# Resistivity saturation and the reduced phonon slope

A metallic silicide film with a saturating resistivity responds less strongly to temperature after irradiation has added defects. The derivation below obtains this reduction from a parallel-resistor model, states it in terms of the measured resistivity, and shows how it violates Matthiessen's rule.

## 1. Premises and conventions

The symbol $\rho$ denotes the resistivity of a homogeneous, isotropic film, $T$ the absolute temperature, and a prime the derivative with respect to $T$ at fixed defect content. The premises are as follows.

**P1. Parallel conduction.** The conductivity is the sum of an ideal part $1/\rho_i$ and a constant part $1/\rho_s$:

$$\frac{1}{\rho}=\frac{1}{\rho_i}+\frac{1}{\rho_s},\qquad 0<\rho_s<\infty .\tag{1}$$

The saturation resistivity $\rho_s$ depends neither on temperature nor on defect content.

**P2. Additive ideal part.** The ideal resistivity is

$$\rho_i(T)=\rho_0+\rho_{ph}(T),\tag{2}$$

where $\rho_0\ge 0$ is the ideal residual resistivity due to defects and $\rho_{ph}$ is the phonon part.

**P3. Bloch–Grüneisen phonon part.** With a Debye temperature $\Theta$ and a prefactor $C>0$ that has the dimension of a resistivity,

$$\rho_{ph}(T)=C\,G(t),\qquad t=\frac{T}{\Theta},\qquad G(t)=t^5\int_0^{1/t}\frac{x^5\,dx}{(e^x-1)(1-e^{-x})}.\tag{3}$$

**P4. Action of irradiation.** Irradiation raises $\rho_0$ and leaves $C$, $\Theta$ and $\rho_s$ unchanged. The defect content stays fixed while the temperature is varied, so $\rho_0'=0$.

Two quantities describe the temperature response. The slope $\rho'=d\rho/dT$ is the absolute temperature coefficient, and $\alpha=\rho'/\rho$ is the relative one. They are kept apart because defects affect them differently.

## 2. The saturation factor

Solving Eq. (1) for $\rho$ gives

$$\rho=\frac{\rho_i\rho_s}{\rho_i+\rho_s}.\tag{4}$$

Define the saturation factor

$$s=\frac{\rho_s}{\rho_i+\rho_s}.\tag{5}$$

Dividing Eq. (4) by $\rho_s$ and subtracting the result from one yields

$$1-\frac{\rho}{\rho_s}=1-\frac{\rho_i}{\rho_i+\rho_s}=\frac{\rho_s}{\rho_i+\rho_s}=s .\tag{6}$$

Dividing Eq. (4) by $\rho_i$ gives the same factor, $\rho/\rho_i=s$. Thus $s$ can be expressed through the measured resistivity and $\rho_s$ alone. For $\rho_i>0$ it lies between zero and one, so $\rho$ is smaller than both $\rho_i$ and $\rho_s$. As $\rho_i\to\infty$, Eq. (4) gives $\rho\to\rho_s$, which is the saturation.

A second form of Eq. (4) is useful for comparing two states. Writing $\rho_i=(\rho_i+\rho_s)-\rho_s$ in the numerator gives

$$\rho=\rho_s-\frac{\rho_s^2}{\rho_i+\rho_s}.\tag{7}$$

Let states $a$ and $b$ have ideal resistivities $\rho_{i,a}$ and $\rho_{i,b}$. Subtracting Eq. (7) for the two states cancels the constant $\rho_s$:

$$\rho_b-\rho_a=\rho_s^2\left(\frac{1}{\rho_{i,a}+\rho_s}-\frac{1}{\rho_{i,b}+\rho_s}\right)
=\frac{\rho_s^2(\rho_{i,b}-\rho_{i,a})}{(\rho_{i,a}+\rho_s)(\rho_{i,b}+\rho_s)} .$$

With the definition (5), this becomes

$$\boxed{\rho_b-\rho_a=s_a s_b\,(\rho_{i,b}-\rho_{i,a})}.\tag{8}$$

A change of the ideal resistivity therefore appears in the measured resistivity multiplied by the saturation factors of both end states. Equation (8) holds whether the change comes from heating, from defects, or from both.

## 3. The slope

Apply Eq. (8) to one film at temperatures $T$ and $T+\delta$, and divide by $\delta$:

$$\frac{\rho(T+\delta)-\rho(T)}{\delta}=s(T)\,s(T+\delta)\,\frac{\rho_i(T+\delta)-\rho_i(T)}{\delta}.$$

Since $\rho_i$ is differentiable, $s$ is continuous and $s(T+\delta)\to s(T)$ as $\delta\to0$. With $\rho_i'=\rho_{ph}'$ from P4, the limit is

$$\boxed{\frac{d\rho}{dT}=\left(1-\frac{\rho}{\rho_s}\right)^2\frac{d\rho_i}{dT}=s^2\rho_{ph}'}.\tag{9}$$

The square arises because both factors in Eq. (8) tend to the same value. Direct differentiation of Eq. (1) confirms it: $-\rho'/\rho^2=-\rho_i'/\rho_i^2$, hence $\rho'=(\rho/\rho_i)^2\rho_i'=s^2\rho_i'$.

The curvature follows from one more derivative. Equation (5) gives $s'=-\rho_s\rho_{ph}'/(\rho_i+\rho_s)^2=-s^2\rho_{ph}'/\rho_s$, so that

$$\rho''=s^2\rho_{ph}''+2ss'\rho_{ph}'=s^2\rho_{ph}''-\frac{2s^3}{\rho_s}\left(\rho_{ph}'\right)^2 .\tag{10}$$

The second term is negative wherever $\rho_{ph}'\neq0$. Saturation thus adds a downward bend to the resistivity curve.

## 4. The Bloch–Grüneisen slope and its sign

To conclude that defects lower the slope, one needs $\rho_{ph}'>0$. The denominator in Eq. (3) is

$$(e^x-1)(1-e^{-x})=e^x-2+e^{-x}=4\sinh^2\frac{x}{2}.$$

Differentiating $G$ by the product rule, and its upper limit by the chain rule with $d(1/t)/dt=-1/t^2$, gives

$$G'(t)=5t^4\int_0^{1/t}\frac{x^5\,dx}{4\sinh^2(x/2)}-\frac{1}{4t^2\sinh^2(1/2t)},\qquad \rho_{ph}'=\frac{C}{\Theta}G'(t).\tag{11}$$

Here $G'$ denotes the derivative with respect to $t$. Equation (11) suits calculation, but its two terms have opposite signs. To establish the sign, substitute $x=u/t$ in $G$ and set $z=u/(2t)$:

$$G(t)=\int_0^1u^3\,t\,\frac{z^2}{\sinh^2z}\,du .\tag{12}$$

At fixed $u$, $dz/dt=-z/t$. Hence

$$\frac{d}{dt}\left(t\frac{z^2}{\sinh^2z}\right)=\frac{z^2}{\sinh^2z}-z\left(\frac{2z}{\sinh^2z}-\frac{2z^2\cosh z}{\sinh^3z}\right)=\frac{z^2}{\sinh^2z}\,(2z\coth z-1),$$

and therefore

$$G'(t)=\int_0^1u^3\,\frac{z^2}{\sinh^2z}\,(2z\coth z-1)\,du .\tag{13}$$

For $z>0$ one has $\tanh z<z$, so $z\coth z>1$ and the integrand is positive for $0<u\le1$. Consequently $\rho_{ph}'>0$ at every $T>0$. Equation (9) then gives $\rho'>0$ for every finite $\rho_0$: under P1–P4, added defects reduce the slope without reversing its sign.

**Low temperature.** The integral in Eq. (3) tends to its value with infinite upper limit. Expanding $1/[4\sinh^2(x/2)]=\sum_{n\ge1}n e^{-nx}$, whose terms are positive and may be integrated one by one, gives

$$\int_0^\infty\frac{x^5\,dx}{4\sinh^2(x/2)}=\sum_{n=1}^\infty n\,\frac{5!}{n^6}=5!\,\zeta(5).$$

Equation (8), applied between zero temperature and $T$, then yields

$$\lim_{T\to0}\frac{\rho(T)-\rho(0)}{(T/\Theta)^5}=5!\,\zeta(5)\,C\left(\frac{\rho_s}{\rho_0+\rho_s}\right)^2.\tag{14}$$

The fifth power of temperature survives, while its coefficient falls as $\rho_0$ rises.

**High temperature.** As $t\to\infty$, $z\to0$ uniformly for $0\le u\le1$. The factors multiplying $u^3t$ in Eq. (12) and $u^3$ in Eq. (13) tend to one. Since $\int_0^1u^3du=1/4$, both $\rho_{ph}/T$ and $\rho_{ph}'$ tend to $C/(4\Theta)$. Inserting these limits in Eq. (9) gives

$$\lim_{T\to\infty}T^2\rho'=\rho_s^2\,\frac{C/(4\Theta)}{[C/(4\Theta)]^2}=\frac{4\Theta\rho_s^2}{C}.\tag{15}$$

This limit does not contain $\rho_0$, so the ratio of the slopes of two films with different defect contents tends to one as $T\to\infty$ within the model.

## 5. Effect of added defects at fixed temperature

Written out in $\rho_0$, Eq. (9) is

$$\rho'=\frac{\rho_s^2\,\rho_{ph}'}{(\rho_0+\rho_{ph}+\rho_s)^2}.$$

At fixed $T$, $\rho_{ph}$ and $\rho_{ph}'$ are constants. Differentiation with respect to $\rho_0$ gives

$$\frac{\partial\rho'}{\partial\rho_0}=-\frac{2\rho_s^2\rho_{ph}'}{(\rho_0+\rho_{ph}+\rho_s)^3}=-\frac{2}{\rho_s}\left(1-\frac{\rho}{\rho_s}\right)^3\rho_{ph}'<0 .\tag{16}$$

The slope thus falls strictly with defect content at each $T>0$.

For film 1 before irradiation and film 2 after it, $\rho_{ph}'$ cancels in the ratio of slopes:

$$\frac{\rho_2'}{\rho_1'}=\left(\frac{s_2}{s_1}\right)^2=\left(\frac{\rho_s-\rho_2}{\rho_s-\rho_1}\right)^2 .\tag{17}$$

Let $q=\sqrt{\rho_2'/\rho_1'}$. Since $\rho_1$ and $\rho_2$ are below $\rho_s$, the positive root of Eq. (17) is $q(\rho_s-\rho_1)=\rho_s-\rho_2$, and hence

$$\rho_s=\frac{\rho_2-q\rho_1}{1-q},\qquad q<1 .\tag{18}$$

Two resistivities and two slopes at one temperature therefore determine $\rho_s$ under the premises, without knowledge of $C$ or $\Theta$.

The ideal defect resistivity that halves the slope of film 1 also follows. The sum $\rho_0+\rho_{ph}+\rho_s$ must grow by the factor $\sqrt2$, so the required addition is

$$\Delta_{1/2}=(\sqrt2-1)(\rho_{i,1}+\rho_s).\tag{19}$$

**The relative coefficient.** Dividing $\rho'=s^2\rho_{ph}'$ by $\rho=s\rho_i$ gives

$$\alpha=\frac{\rho'}{\rho}=s\,\frac{\rho_{ph}'}{\rho_i}.\tag{20}$$

In the limit $\rho_s\to\infty$ one has $s\to1$, and $\alpha$ still falls with $\rho_0$ because $\rho_i$ stands in the denominator. A lower $\alpha$ alone therefore does not establish saturation. The slope $\rho'$ does distinguish the two cases: for $\rho_s\to\infty$ it equals $\rho_{ph}'$ at every defect content.

## 6. Violation of Matthiessen's rule

Matthiessen's rule states that the measured resistivity is a function of defect content plus a function of temperature. The slope at a given temperature would then be the same for all defect contents, so $\partial\rho'/\partial\rho_0$ would vanish. Equation (16) shows that it is nonzero for every $T>0$ and finite $\rho_s$. The ideal resistivity obeys the rule by Eq. (2); the measured resistivity does not.

The size of the violation follows from Eq. (8). Between zero temperature and $T$, the ideal resistivity of each film rises by the same $\rho_{ph}$, while the measured rise is

$$\rho(T)-\rho(0)=s(0)\,s(T)\,\rho_{ph}(T).\tag{21}$$

Define the deviation $D$ as the measured thermal rise of film 2 minus that of film 1:

$$D=\left[s_2(0)s_2(T)-s_1(0)s_1(T)\right]\rho_{ph}(T).\tag{22}$$

Matthiessen's rule requires $D=0$. Because $\rho_{0,2}>\rho_{0,1}$ makes both saturation factors of film 2 smaller, $D<0$ for $T>0$.

If film 1 is free of defects, then $\rho_{0,1}=0$ and $s_1(0)=1$. With $\rho_{0,2}=\rho_0$, Eq. (22) becomes

$$D=\rho_s\rho_{ph}\,\frac{\rho_s(\rho_{ph}+\rho_s)-(\rho_0+\rho_s)(\rho_0+\rho_{ph}+\rho_s)}{(\rho_0+\rho_s)(\rho_{ph}+\rho_s)(\rho_0+\rho_{ph}+\rho_s)} .$$

Expanding the numerator leaves $-\rho_0(\rho_0+\rho_{ph}+2\rho_s)$, so

$$D=-\frac{\rho_s\,\rho_0\,\rho_{ph}\,(\rho_0+\rho_{ph}+2\rho_s)}{(\rho_0+\rho_s)(\rho_{ph}+\rho_s)(\rho_0+\rho_{ph}+\rho_s)}.\tag{23}$$

The expression is symmetric in $\rho_0$ and $\rho_{ph}$: each contribution reduces the measured effect of the other. It vanishes if either contribution is absent, and it tends to zero as $\rho_s\to\infty$, where Matthiessen's rule is recovered.

## 7. Numerical illustration: a model of an irradiated CoSi₂ film

Consider a model CoSi₂ film at 300 K before and after ion irradiation. All material parameters are assumed, and the results belong to the model. Resistivities are given in Ω nm, where 10 Ω nm equal 1 μΩ cm. The assumed values are:

- Debye temperature $\Theta$ = 500 K
- Bloch–Grüneisen prefactor $C$ = 1000 Ω nm
- saturation resistivity $\rho_s$ = 1500 Ω nm
- ideal residual resistivity before irradiation $\rho_{0,1}$ = 30 Ω nm
- ideal residual resistivity after irradiation $\rho_{0,2}$ = 600 Ω nm

**Phonon part.** The reduced temperature is $t$ = 0.600. Equation (3) gives $G$ = 0.129, and Eq. (11) gives $G'$ = 0.278. Therefore $\rho_{ph}$ = 129 Ω nm and $\rho_{ph}'$ = 0.556 Ω nm/K, the same for both films.

**Both films.** Equations (2), (4), (5), (9), (20) and (21) give the following values.

| Quantity | Before irradiation | After irradiation |
|---|---:|---:|
| $\rho_i$ (Ω nm) | 159 | 729 |
| $s$ | 0.904 | 0.673 |
| $\rho$ (Ω nm) | 144 | 491 |
| $\rho'$ (Ω nm/K) | 0.455 | 0.252 |
| $\alpha$ (1/K) | 0.00316 | 5.13 × 10⁻⁴ |
| $\rho(0)$ (Ω nm) | 29.4 | 429 |
| $\rho(T)-\rho(0)$ (Ω nm) | 114 | 62.0 |

**Slope.** The ratio of slopes is $\rho_2'/\rho_1'$ = 0.554, a reduction by 44.6 percent, although the ideal phonon slope is unchanged. By Eq. (19), halving the initial slope takes an added ideal defect resistivity of 687 Ω nm. The assumed irradiation adds 570 Ω nm, which is less, in agreement with a slope ratio above one half.

**Matthiessen's rule.** Adding the thermal rise of the unirradiated film to the zero-temperature resistivity of the irradiated film predicts 543 Ω nm at 300 K. The parallel-resistor model gives 491 Ω nm. The deviation is $D$ = −52.4 Ω nm, with the negative sign required by Eq. (22).

The plot below shows $\rho(T)$ for both films and the Matthiessen prediction for the irradiated one, with $\Theta$ = 500 K, $C$ = 1000 Ω nm, $\rho_s$ = 1500 Ω nm, $\rho_{0,1}$ = 30 Ω nm and $\rho_{0,2}$ = 600 Ω nm held fixed. The irradiated film has the higher resistivity but the flatter curve, which falls further below the Matthiessen prediction as the temperature rises.

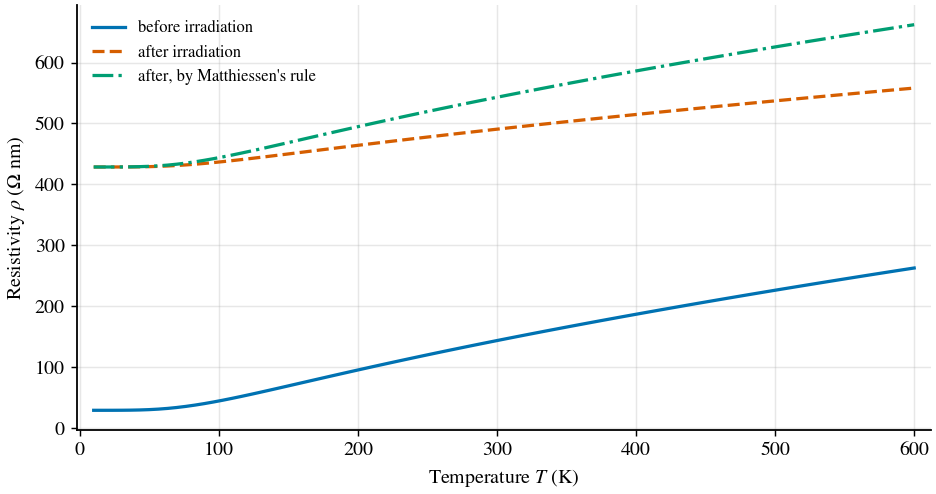

**Recovery of the saturation resistivity.** The square root of the slope ratio is $q$ = 0.744. Inserting $q$, $\rho_1$ and $\rho_2$ in Eq. (18) returns $\rho_s$ = 1500 Ω nm, the assumed value. The lowered slope and the raised resistivity of the irradiated film are thus two consequences of the same increase in $\rho_0$.